Pyrometer bias from viewing a narrow hot stripe

1. Premises and conventions

A laser heats a long stripe on a silicon wafer. The coordinate y runs across the stripe, with y = 0 on its centre line. All temperatures are absolute, ln is the natural logarithm, and λ is the vacuum wavelength.

(P1) Profile. Over the whole view,

T(y) = Tp − ΔT y²/w², with ΔT > 0.    (1)

Tp is the peak temperature. The length w is the distance from the centre line at which the temperature has fallen by ΔT. There is no variation along the stripe or during the reading, and none over the depth from which the detected light escapes.

(P2) View. The pyrometer sees a rectangle of full width W, −W/2 ≤ y ≤ W/2, centred on the stripe. Every part of it counts equally.

(P3) Emissivity. The emissivity ε at λ is the same at every point of the view. The pyrometer is set to this same ε. Reflected and stray light are absent.

(P4) Wien regime. The detected band is narrow, and the radiance at λ is

L(T) = ε (2hc²/λ⁵) exp(−c₂/(λT)), c₂ = hc/k_B.    (2)

(P5) Reading. The apparent temperature is that of a uniform surface which fills the view, has emissivity ε and gives the same signal.

Three dimensionless numbers carry the derivation:

x = c₂/(λTp),
p = ΔT W²/(4w²Tp),
a = xp = c₂ΔT W²/(4λw²Tp²).

The product pTp is the temperature drop from the centre to the edge of the view. The temperature at the edge is positive if p < 1, which is assumed.

Premise P4 can be checked against Planck's law. With X = c₂/(λT), the Planck radiance contains 1/(e^X − 1) where Wien's contains e^(−X). Wien's value is therefore low by the fraction

1 − e^(−X)(e^X − 1) = e^(−X).

Since T ≤ Tp in the view, X ≥ x, and this fraction is at most e^(−x).

2. From the signal to the reading

By P2 the signal is proportional to the mean radiance over the view. Call the apparent temperature of the full parabola T*. By P5,

L(T*) = (1/W) ∫ L(T(y)) dy, from −W/2 to W/2.

The factor ε(2hc²/λ⁵) is common to both sides and cancels. Take exp(−c₂/(λTp)) out of the integral:

exp(−c₂/(λT*)) = exp(−c₂/(λTp)) F*,    (3)

F* = (1/W) ∫ exp[−(c₂/λ)(1/T(y) − 1/Tp)] dy, from −W/2 to W/2.

Take the logarithm of (3) and multiply by −λ/c₂:

1/T* = 1/Tp − (λ/c₂) ln F*.    (4)

F* is the mean signal divided by the signal of a view filled at Tp. It remains to evaluate it.

3. The integral in scaled form

Put s = 2y/W. Then T = Tp(1 − ps²), and

1/T − 1/Tp = (1/Tp) ps²/(1 − ps²).

The integrand is even in s, so

F* = ∫ exp[−a s²/(1 − ps²)] ds, from 0 to 1.    (5)

Split the fraction in the exponent:

s²/(1 − ps²) = s² + ps⁴/(1 − ps²).    (6)

The first term gives a Gaussian. The second comes from the curvature of 1/T as a function of T.

4. The sharply peaked signal

Keep the first term of (6) and extend the upper limit to infinity. This defines

F = ∫ exp(−as²) ds, from 0 to ∞, = ½ √(π/a).

Insert a:

F = (w/W) √(πλTp²/(c₂ΔT)).    (7)

Both steps are justified by bounds on F*/F.

Upper bound. The second term of (6) is not negative. Dropping it from the exponent can only raise the integral:

F* ≤ ∫ exp(−as²) ds, from 0 to 1, = F erf(√a) ≤ F.

Lower bound. For 0 ≤ s ≤ 1 the second term of (6) is at most ps⁴/(1 − p). Use e^(−z) ≥ 1 − z for the factor that it produces:

F* ≥ F erf(√a) − [ap/(1 − p)] ∫ s⁴ exp(−as²) ds, from 0 to 1.

Extending this last integral to infinity makes it larger, so the inequality survives. The extended integral equals 3F/(4a²). With a = xp the subtracted term becomes 3F/[4x(1 − p)].

Together:

erf(√a) − 3/[4x(1 − p)] ≤ F*/F ≤ erf(√a).    (8)

Let x → ∞ at fixed p between 0 and 1. Then a → ∞, erf(√a) → 1, and both bounds tend to 1. Hence F*/F → 1. A sharply peaked signal thus means two things: a is large, so that the Gaussian has died out at the edge of the view, and x(1 − p) is large, so that the curvature of 1/T has little weight.

5. Result

Replace F* by F in (4), and write Ta for the reading so obtained:

1/Ta = 1/Tp − (λ/c₂) ln F,
F = (w/W) √(πλTp²/(c₂ΔT)).    (9)

Multiply the first line by Tp, use λTp/c₂ = 1/x, and solve for the bias:

Tp − Ta = Tp (−ln F)/(x − ln F).    (10)

If F < 1, then −ln F > 0 and the pyrometer reads low. By (7) this is the case when a > π/4.

The product FW = w√(πλTp²/(c₂ΔT)) does not contain W. It is the width of a strip at uniform temperature Tp which, on a dark background, would give the Gaussian signal.

Since F* ≤ F, equations (4) and (9) give T* ≤ Ta. The closed formula therefore never overstates the bias of the full parabola under P1–P5.

6. Consequences

View width. At fixed Tp, ΔT, w and λ, ln F contains −ln W. Hence d(1/Ta)/d ln W = λ/c₂, and

dTa/d ln W = −λTa²/c₂.    (11)

A wider view lowers the reading.

Peak temperature. At fixed ΔT, w, W and λ, F is proportional to Tp. Differentiate (9):

−(1/Ta²) dTa/dTp = −1/Tp² − λ/(c₂Tp),

dTa/dTp = (Ta/Tp)² (1 + 1/x).    (12)

The second term in the bracket arises because a hotter peak has a wider Gaussian signal.

Wavelength. At fixed temperatures and widths, F is proportional to √λ. The shift of the reciprocal reading is D = 1/Ta − 1/Tp = −(λ/c₂) ln F, and

dD/dλ = −(1/c₂)(ln F + ½).    (13)

If F < e^(−1/2), this derivative is positive and a shorter wavelength reduces the bias. Shortening λ also lowers F, so the condition remains satisfied.

Correction of a reading. F contains the unknown Tp, but (9) can still be inverted. Multiply it by c₂/λ and exponentiate:

exp(c₂/(λTa)) = e^x/F.

From (7), Fx = A with A = (w/W) √(πc₂/(λΔT)), which does not contain Tp. Put F = A/x:

x e^x = A exp(c₂/(λTa)).

For positive x the left side rises steadily from 0, so there is one positive solution. Let ω(z) denote the positive solution of ωe^ω = z, the principal branch of the Lambert function. Then

Tp = c₂/{λ ω[A exp(c₂/(λTa))]}.    (14)

If the reading T* of the full parabola is inserted for Ta, the argument of ω is larger or equal, because T* ≤ Ta. The estimate of Tp is then too low or correct, never too high.

7. Numerical illustration

Take a silicon surface with a peak at Tp = 1500 K, viewed at λ = 950 nm. The stripe is a model with an assumed drop ΔT = 150 K at an assumed distance w = 50 µm. The assumed full view width is W = 200 µm. Uniform emissivity is part of the model, so the readings below belong to the model.

Step 1, scaled numbers. With c₂ = 0.014388 m K,

x = 10.10,
p = 0.400,
a = 4.04.

The edge of the view is at 900 K. Wien's law understates Planck's radiance by at most the fraction e^(−x) = 4.1 × 10⁻⁵.

Step 2, signal factor. Equation (7) gives

F = 0.4410,
ln F = −0.8187.

The equivalent width FW is 88.2 µm.

Step 3, reading. Equation (9) gives

Ta = 1387.5 K,
Tp − Ta = 112.5 K.

Step 4, control of the approximation. The bounds (8) place F*/F between 0.872 and 0.9955. Numerical integration of (5) gives F* = 0.4130, and (4) then gives

T* = 1379.2 K,
Tp − T* = 120.8 K.

The closed formula thus lies 8.3 K above the reading of the full parabola.

Step 4 is repeated in the figure for other view widths W, with Tp = 1500 K, λ = 950 nm, ΔT = 150 K and w = 50 µm held fixed. Both readings fall as the view widens, and Ta stays above T*. In views narrower than 88.2 µm the closed formula even exceeds the peak temperature, because the Gaussian has not died out at the edge, while T* remains below Tp.

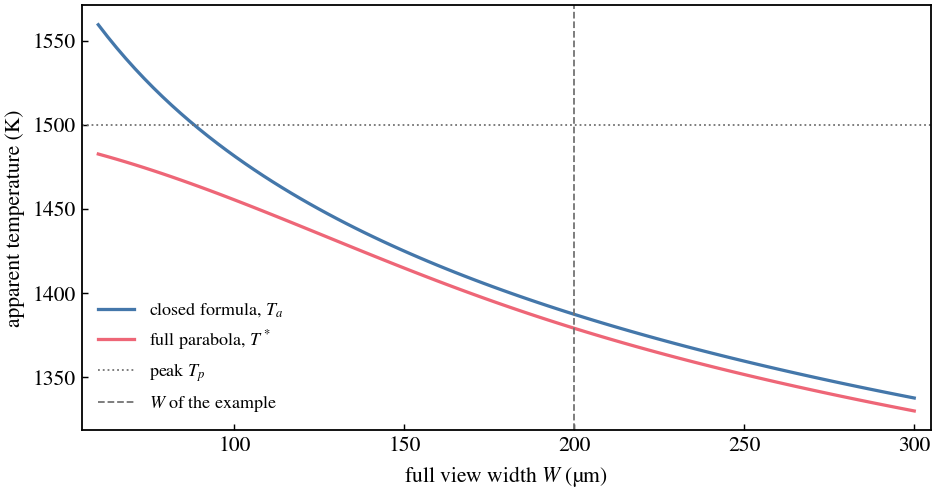

Step 5, sensitivities. Equation (11) gives dTa/d ln W = −127 K, and (12) gives dTa/dTp = 0.940. Here F < e^(−1/2), so by (13) a shorter wavelength would reduce the bias.

Step 6, correction. Inserting T* into (14) returns a peak of 1491.2 K. The correction reduces the error in the peak temperature from 120.8 K to 8.8 K.